# When do the Dirac–Frenkel, McLachlan and Lagrangian principles agree, and may I drop the global phase?

## Question

I want to propagate the stretch vibration of N₂ with a Gaussian wave packet. Take a normalised trial state $\psi(q)$ with real parameters $q_i$, write $G_{ij}=\langle\partial_i\psi|\partial_j\psi\rangle$ and $E=\langle\psi|H|\psi\rangle$, and sum over repeated indices. McLachlan's principle gives

$$\operatorname{Re}G_{ij}\,\dot q_j=\frac1\hbar\operatorname{Im}\langle\partial_i\psi|H|\psi\rangle, \tag{1}$$

and the Lagrangian principle gives

$$-2\hbar\operatorname{Im}G_{ij}\,\dot q_j=\partial_iE. \tag{2}$$

Under what condition do both coincide with the Dirac–Frenkel equation $i\hbar\dot\Psi=PH\Psi$, where $P$ projects onto the tangent space? Is a real width enough, or must the width be complex? And since my state is normalised and its global phase cannot be observed, may I leave norm and phase out of the parameters?

## Answer

The three principles agree when the tangent space is closed under multiplication by $i$. For a normalised state, this condition is to be applied after the phase and norm directions have been added or projected out. A Gaussian with complex width then meets it, and one with real width does not. Leaving out the phase is harmless in (2), but in (1) it changes the motion of a complex width. I first go through a **wrong** derivation that makes this slip, and then repair it.

### Premises and model

The Hamiltonian is self-adjoint and independent of time. The trial state is smooth in its parameters and lies, with its derivatives, in the domain of $H$. Brackets are antilinear in the left entry. The propagated vector is called $\Psi$, and its tangent space consists of the *real* linear combinations of its parameter derivatives. The principles are these:

- **McLachlan:** choose the parameter velocities that minimise $\|i\hbar\dot\Psi-H\Psi\|$.
- **Lagrangian:** make $\int\operatorname{Re}\langle\Psi|i\hbar\dot\Psi-H\Psi\rangle\,dt$ stationary with fixed end points.
- **Dirac–Frenkel:** require $\langle\delta\Psi|i\hbar\dot\Psi-H\Psi\rangle=0$ for every tangent vector $\delta\Psi$.

For $\Psi=\psi(q)$ the square of McLachlan's norm is

$$\hbar^2\operatorname{Re}G_{ij}\,\dot q_i\dot q_j-2\hbar\,\dot q_i\operatorname{Im}\langle\partial_i\psi|H|\psi\rangle+\|H\psi\|^2,$$

and its minimum is given by (1).

Model the stretch as a harmonic oscillator without rotation. The displacement $x$ from the equilibrium bond length runs over the whole line, $\mu$ is the reduced mass, and the constant $V_0$ fixes the zero of energy:

$$H=-\frac{\hbar^2}{2\mu}\frac{\partial^2}{\partial x^2}+V_0+\frac12\mu\omega^2x^2. \tag{3}$$

Take a packet centred at the minimum,

$$\psi=(2\pi s^2)^{-1/4}e^{-ax^2},\qquad a=\frac1{4s^2}-\frac{ib}{\hbar}, \tag{4}$$

with $s>0$ and $b$ real. "Complex width" means that both $s$ and $b$ vary; "real width" means that $b$ is held at zero. The moments are $\langle x^2\rangle=s^2$ and $\langle x^4\rangle=3s^4$, so that $\langle(x^2-s^2)^2\rangle=2s^4$. Differentiating (4) gives

$$\partial_s\psi=\frac{x^2-s^2}{2s^3}\,\psi,\qquad \partial_b\psi=\frac{ix^2}{\hbar}\,\psi,\qquad H\psi=\left[E+c\,(x^2-s^2)\right]\psi, \tag{5}$$

where

$$E=V_0+\frac{\hbar^2}{8\mu s^2}+\frac{2b^2s^2}{\mu}+\frac{\mu\omega^2s^2}{2},\qquad c=\frac{\mu\omega^2}{2}-\frac{\hbar^2}{8\mu s^4}+\frac{2b^2}{\mu}+\frac{i\hbar b}{\mu s^2}. \tag{6}$$

The moments then yield all the matrix elements:

$$G_{ss}=\frac1{2s^2},\qquad G_{bb}=\frac{3s^4}{\hbar^2},\qquad G_{sb}=\frac{is}{\hbar},$$

$$\langle\partial_s\psi|H|\psi\rangle=sc,\qquad \langle\partial_b\psi|H|\psi\rangle=-\frac i\hbar\left(Es^2+2s^4c\right). \tag{7}$$

The coefficient $c$ vanishes at $b=0$ and $s=s_0$, where $s_0^2=\hbar/(2\mu\omega)$. There $\psi$ is a nodeless eigenfunction, the ground state, with $E=V_0+\hbar\omega/2$.

### The wrong attempt

**The argument of this section is wrong, and so are the equations labelled W.**

It runs as follows. The exponent $a$ is complex, so the tangent space should be closed under multiplication by $i$, and (1) should be the Dirac–Frenkel equation. The norm is fixed and the phase is unobservable, so $s$ and $b$ should describe the whole motion:

$$\dot\Psi=\dot s\,\partial_s\psi+\dot b\,\partial_b\psi. \tag{W1}$$

Insert (7) into (1). Since $G_{sb}$ is imaginary, the two equations decouple:

$$\frac{\dot s}{2s^2}=\frac{b}{\mu s},\qquad \frac{3s^4}{\hbar^2}\,\dot b=-\frac{Es^2+2s^4\operatorname{Re}c}{\hbar^2}. \tag{W2}$$

With (6) they become

$$\dot s=\frac{2bs}{\mu},\qquad \dot b=-\frac{\mu\omega^2}{2}+\frac{\hbar^2}{24\mu s^4}-\frac{2b^2}{\mu}-\frac{V_0}{3s^2}. \tag{W3}$$

Differentiating the first gives $\ddot s=2s\dot b/\mu+4b^2s/\mu^2$. The terms in $b^2$ cancel, and the wrong answer is

$$\ddot s=-\omega^2s+\frac{\hbar^2}{12\mu^2s^3}-\frac{2V_0}{3\mu s}. \tag{W4}$$

### The symptom

**The width depends on the zero of energy.** Adding $V_0$ to a Hamiltonian multiplies each solution of the Schrödinger equation by $e^{-iV_0t/\hbar}$ and leaves $\langle x^2\rangle$ unchanged. In (W4), however, $V_0$ exerts a force on the width. Two further checks fail as well.

First, the ground state moves. At $s=s_0$ and $b=0$, equation (W2) gives $\dot b=-E/(3s_0^2)$, which is $-\mu\omega^2/3$ for $V_0=0$. An eigenstate that belongs to the trial family is driven away from itself.

Second, the energy is not conserved. From (6), $\partial_sE=2s\operatorname{Re}c$ and $\partial_bE=4bs^2/\mu$, so along (W3)

$$\dot E=-\frac{4b}{3\mu}\left(V_0+\frac{\hbar^2}{4\mu s^2}\right).$$

Equation (2), in contrast, gives $\dot E=-2\hbar\operatorname{Im}G_{ij}\,\dot q_i\dot q_j=0$, because $\operatorname{Im}G$ is antisymmetric. So (1) and (2) disagree for this family, against the opening claim of the attempt. A check of the norm would reveal nothing, since (4) is normalised for all $s$ and $b$.

### The faulty line

The faulty line is (W1). It is the correct chain rule for the function $\psi(s,b)$, but it denies the propagated vector a velocity along $i\psi$. The ground state has $\dot\Psi=-iE\Psi/\hbar$, which points in just that direction. McLachlan's norm compares vectors, so it counts a missing phase rotation as an error, and it reduces that error by moving any parameter whose derivative overlaps $i\psi$.

To isolate this overlap, define the Berry connection $A_i$ and the projected derivatives $u_i$:

$$A_i=i\langle\psi|\partial_i\psi\rangle,\qquad u_i=\partial_i\psi-\psi\,\langle\psi|\partial_i\psi\rangle=\partial_i\psi+iA_i\psi. \tag{8}$$

Normalisation makes $A_i$ real, and $u_i$ is orthogonal to $\psi$. For the Gaussian, (5) gives $A_s=0$ and $A_b=-s^2/\hbar$. Changing $b$ therefore rotates the phase as well as deforming the packet, and the attempt uses $b$ as a substitute for the missing phase.

The claim of closure fails for the same reason. Every tangent vector $w$ of a normalised family obeys $\operatorname{Re}\langle\psi|w\rangle=0$. If $iw$ is tangent too, then $\operatorname{Im}\langle\psi|w\rangle=0$ as well. Closure would thus force all $A_i$ to vanish, whereas $A_b\neq0$.

Dropping the normalisation factor does not repair the attempt. The tangent space of the family $\Psi=e^{-ax^2}$, the complex multiples of $x^2\Psi$, is closed under multiplication by $i$ but does not contain $\Psi$. The Dirac–Frenkel equation for this family is $-3i\hbar s^4\dot a=Es^2+2s^4c$, whose real part is again the equation for $\dot b$ in (W2). The imaginary part gives $\dot s=4bs/(3\mu)$, and the squared norm $\sqrt{2\pi}\,s$ now changes with time.

### The mended derivation

**Include both directions.** For any normalised family, let

$$\Psi=e^{\rho+i\theta}\,\psi(q),$$

with two more real parameters $\rho$ and $\theta$. They add $\Psi$ and $i\Psi$ to the tangent space. Assume that the $u_i$ are linearly independent over the real numbers, and define

$$Q_{ij}=\langle u_i|u_j\rangle=G_{ij}-A_iA_j,\qquad f_i=\langle u_i|H|\psi\rangle=\langle\partial_i\psi|H|\psi\rangle-iA_iE. \tag{9}$$

Then $\operatorname{Re}Q$ is positive definite, $\operatorname{Im}Q=\operatorname{Im}G$, and $\partial_iE=2\operatorname{Re}f_i$. By (8), the residual splits into a part along $\psi$ and a part $r$ orthogonal to it:

$$i\hbar\dot\Psi-H\Psi=e^{\rho+i\theta}\left[\left(i\hbar\dot\rho-\hbar\dot\theta+L\right)\psi+r\right], \tag{10}$$

$$L=\hbar A_j\dot q_j-E,\qquad r=i\hbar\,u_j\dot q_j-(H-E)\psi.$$

The constant $V_0$ cancels in $H-E$, so it is absent from $r$. The overlaps of $r$ with the projected derivatives are

$$\langle u_i|r\rangle=i\hbar\,Q_{ij}\dot q_j-f_i.$$

**McLachlan.** The squared norm of (10) is

$$e^{2\rho}\left[\hbar^2\dot\rho^2+(L-\hbar\dot\theta)^2+\|r\|^2\right].$$

Whatever the $\dot q_j$ are, the first two terms vanish for

$$\dot\rho=0,\qquad \hbar\dot\theta=L. \tag{11}$$

It remains to minimise $\|r\|^2$. Its derivative with respect to $\dot q_i$ is $2\hbar\operatorname{Im}\langle u_i|r\rangle$, so

$$\operatorname{Im}\langle u_i|r\rangle=0,\qquad\text{that is,}\qquad \operatorname{Re}Q_{ij}\,\dot q_j=\frac1\hbar\operatorname{Im}f_i. \tag{12}$$

This is (1) with $u_i$ in place of $\partial_i\psi$. Including phase and norm as parameters and projecting them out therefore give the same equations for $q$.

**Lagrangian.** By (10), the integrand of the action is $e^{2\rho}(L-\hbar\dot\theta)$. Varying $\theta$ and $\rho$ gives (11) again. With $\rho$ constant, the term in $\dot\theta$ is a total derivative, and varying $q_i$ gives

$$\hbar\left(\partial_iA_j-\partial_jA_i\right)\dot q_j=\partial_iE.$$

From (8), $\partial_iA_j-\partial_jA_i=i(G_{ij}-G_{ji})=-2\operatorname{Im}G_{ij}$. This is (2), unchanged by the two new parameters. In the notation of (9) it reads

$$\operatorname{Re}\langle u_i|r\rangle=0,\qquad\text{that is,}\qquad -\hbar\operatorname{Im}Q_{ij}\,\dot q_j=\operatorname{Re}f_i. \tag{13}$$

**Dirac–Frenkel.** Orthogonality of (10) to $\Psi$ gives (11). Orthogonality to the remaining tangent vectors then gives $\langle u_i|r\rangle=0$. McLachlan's principle is the imaginary part of this complex condition, and the Lagrangian principle is its real part.

**Equivalence.** Let $T$ be the real span of the $u_i$, and suppose that $iu$ lies in $T$ whenever $u$ does. For any $u$,

$$\operatorname{Re}\langle iu|r\rangle=\operatorname{Im}\langle u|r\rangle.$$

As $u$ runs through $T$, so does $iu$. The real parts therefore vanish on all of $T$ if and only if the imaginary parts do. Hence (12), (13) and the Dirac–Frenkel condition are equivalent, and their solution for $\dot q$ is unique because $\operatorname{Re}Q$ is positive definite.

The full tangent space $\mathbb C\psi\oplus T$ is then a complex subspace; let $P$ be its orthogonal projector. The vector $i\hbar\dot\Psi$ lies in this subspace and the residual is orthogonal to it, so

$$i\hbar\dot\Psi=PH\Psi. \tag{14}$$

This motion conserves the norm by (11) and the energy by (2).

**What the slip added.** Setting $\dot\theta=0$, as (W1) does, makes McLachlan's principle minimise $\|r\|^2+L^2$ in place of $\|r\|^2$. The result is

$$\operatorname{Re}Q_{ij}\,\dot q_j=\frac1\hbar\operatorname{Im}f_i-\frac{A_iL}{\hbar}. \tag{15}$$

The last term is the error. It contains $V_0$ through $L$, and it vanishes when all $A_i$ vanish or when $L=0$.

### Complex width, done correctly

For the Gaussian, (5) and (8) give

$$u_s=\frac{x^2-s^2}{2s^3}\,\psi,\qquad u_b=\frac{i(x^2-s^2)}{\hbar}\,\psi=\frac{2is^3}{\hbar}\,u_s.$$

So $T$ is closed under multiplication by $i$. The projection changes two entries of (7): $G_{bb}$ becomes $Q_{bb}=2s^4/\hbar^2$, and the last matrix element becomes $f_b=-2is^4c/\hbar$. Equation (12) now gives

$$\dot s=\frac{2bs}{\mu},\qquad \dot b=-\operatorname{Re}c. \tag{16}$$

The Lagrangian equations (2) are $2s\dot s=\partial_bE$ and $-2s\dot b=\partial_sE$, which are the same pair. Eliminating $b$ and using (11), we find

$$\ddot s=-\omega^2s+\frac{\hbar^2}{4\mu^2s^3},\qquad \hbar\dot\theta=-V_0-\frac{\hbar^2}{4\mu s^2}. \tag{17}$$

The constant $V_0$ now sits in the phase. The ground state stays at $s_0$, with $\hbar\dot\theta=-V_0-\hbar\omega/2$. Compared with (17), the wrong equation (W4) has a spurious force and one third of the $\hbar^2$ term.

By (5), $(H-E)\psi$ is a complex multiple of $u_s$ and lies in $T$. Thus $r=0$, and (16) and (17) solve the Schrödinger equation of the model (3). They serve as the reference below.

The equivalence does not require $r=0$. Add $\lambda x^4$ with $\lambda>0$ to the potential and write

$$x^4=3s^4+6s^2(x^2-s^2)+\left(x^4-6s^2x^2+3s^4\right).$$

The last bracket is the fourth Hermite polynomial of the Gaussian weight, so its product with $\psi$ is orthogonal to $\psi$ and to $T$. It leaves a residual $\|r\|=\sqrt{24}\,\lambda s^4$. In (12) the middle term adds $6\lambda s^2$ to $c$, and in (2) the derivative $\partial_sE$ gains $12\lambda s^3$. Both principles thus add the same term $-6\lambda s^2$ to $\dot b$.

### Real width

Return to the harmonic model and hold $b=0$. Now $T$ is the real line through $u_s$, which does not contain $iu_s$. The coefficient $c$ is real, and

$$\langle u_s|r\rangle=\frac{i\hbar\,\dot s}{2s^2}-sc.$$

McLachlan's principle sets the imaginary part to zero and gives $\dot s=0$: the width is frozen at its initial value, with residual $\|r\|=\sqrt2\,s^2|c|$. The Lagrangian principle sets the real part to zero and gives $c=0$. This is the constraint $s=s_0$, so it has no solution for any other initial width. The Dirac–Frenkel condition demands both parts and has no such solution either.

This disagreement has a different cause from the slip. Here $A_s=0$, so the error term in (15) vanishes and restoring the phase changes nothing in the equation for $s$. The missing direction is $iu_s$, which the parameter $b$ supplies.

### Size of the error for the N₂ stretch

Take two atoms of mass 14 amu, so that $\mu$ is 7 amu, and an assumed vibrational quantum $\hbar\omega$ of 0.3 eV. Compare two zeros of energy: the bottom of the well, $V_0=0$, and a level higher by an assumed well depth $D$ of 10 eV, so that $V_0=-D$. The depth serves as an offset, and the potential stays harmonic. All the numbers below belong to this model. Its ground-state width $s_0$ is 3.15 pm.

Write $z=s^2/s_0^2$ and $v=V_0/(\hbar\omega)$. Whenever $b=0$, equation (6) gives $E-V_0=\tfrac14\hbar\omega\,(z+1/z)$.

**Stationary width and breathing frequency.** The correct equation (17) is stationary at $z=1$, and small oscillations about that point have frequency $2\omega$. The wrong equation (W4) is stationary where $3z^2+4vz-1=0$. Solving this and linearising about the solution gives the stationary point $z_*$ and the frequency $\Omega$:

$$z_*=\frac{\sqrt{4v^2+3}-2v}{3},\qquad \Omega^2=\omega^2\left(2+\frac{2}{3z_*^2}\right). \tag{18}$$

For $V_0=0$ we get $z_*^2=1/3$ and $\Omega=2\omega$. The frequency is right, so a check of it would miss the slip, but the width is too small by 24.0 %. Choosing $v=-1/2$, which puts the ground-state energy at zero, restores $z_*=1$ but makes the frequency too low by 18.4 %. By (18), no choice of energy zero makes both right.

**Starting in the ground state.** Multiplying (W4) by $\dot s$ and integrating shows that

$$\frac{\dot s^2}{\omega^2s_0^2}+z+\frac1{3z}+\frac{4v}{3}\ln z$$

is constant. A start at $z=1$ with $b=0$ fixes the constant at $4/3$, and the other turning point is the second root with $\dot s=0$. For $V_0=0$ it is $z=1/3$; for $V_0=-D$ it is found numerically.

| Quantity | Mended, any $V_0$ | Wrong, $V_0=0$ | Wrong, $V_0=-D$ |
|---|---|---|---|
| Stationary width (pm) | 3.15 | 2.40 | 21.0 |
| Breathing frequency in units of $\omega$ | 2 | 2 | 1.41 |
| Width reached from the ground state (pm) | 3.15 | 1.82 | 49.5 |
| $E-V_0$ at that width (eV) | 0.150 | 0.250 | 18.5 |

With the zero at the bottom of the well, the slip gives the ground state a spurious energy of up to $\hbar\omega/3$, or 0.100 eV. With $V_0=-D$, the packet swells to 15.7 times its proper width and gains more energy than the well depth itself.

**Real against complex width.** Start with $b=0$ and $s=\eta s_0$, where $\eta$ is 1.2, and take $V_0=0$. Substitution shows that both (17) and (W4) are solved by

$$s^2(t)=s_0^2\left(\eta^2\cos^2\omega t+\frac{\kappa}{\eta^2}\sin^2\omega t\right), \tag{19}$$

with $\kappa=1$ for the correct equation and $\kappa=1/3$ for the wrong one. Compare the states at $t=\pi/(2\omega)$, which is 3.45 fs. At that moment $\dot s=0$ and $b=0$ in each case, and the squared overlap of two such Gaussians of widths $s_1$ and $s_2$ is $2s_1s_2/(s_1^2+s_2^2)$.

| Treatment | Width (pm) | $E-V_0$ (eV) | Squared overlap with the Schrödinger solution |
|---|---|---|---|
| Complex width, mended, any of the three principles | 2.63 | 0.160 | 1 |
| Real width, McLachlan | 3.79 | 0.160 | 0.937 |
| Real width, Lagrangian or Dirac–Frenkel | no solution | no solution | no solution |
| Complex width, McLachlan with the slip | 1.52 | 0.341 | 0.866 |

The real-width packet keeps the right energy but misses the breathing, with a constant residual of 0.0791 eV. Its squared overlap at the quarter period is $2\eta^2/(1+\eta^4)$. The complex-width packet with the slip breathes, but it arrives too narrow by a factor $\sqrt3$, and its squared overlap is $\sqrt3/2$ for every $\eta$. For $1/\sqrt3<\eta^2<\sqrt3$, which includes this example, making the width complex while leaving out the phase therefore gives a worse state at that moment than freezing the width. With the phase included or projected out, the same two parameters reproduce the Schrödinger solution of the model.

Time runs in the figure over one breathing period, $\pi/\omega$ or 6.89 fs, and the curves show the widths of the three packets for $V_0=0$ and $\eta$ equal to 1.2. The mended complex width, which is exact in this model, swings through $s_0$ down to 2.63 pm, whereas with the slip it falls to 1.52 pm, although both return to the starting value at the same moment. McLachlan's real width stays at 3.79 pm throughout.

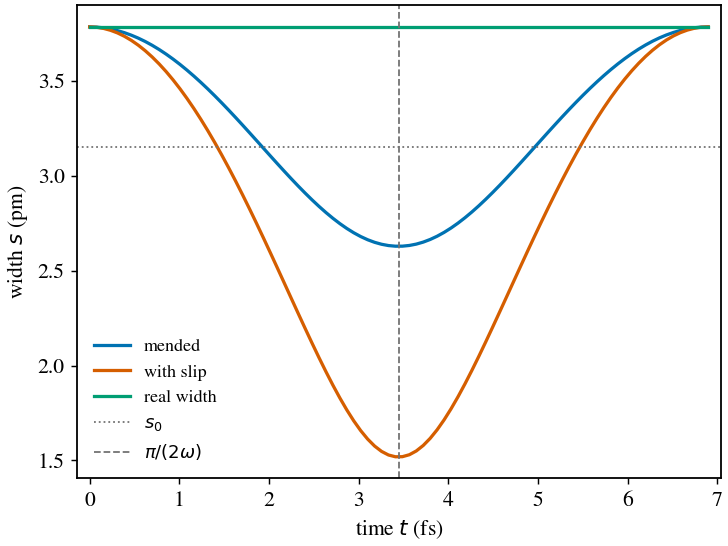

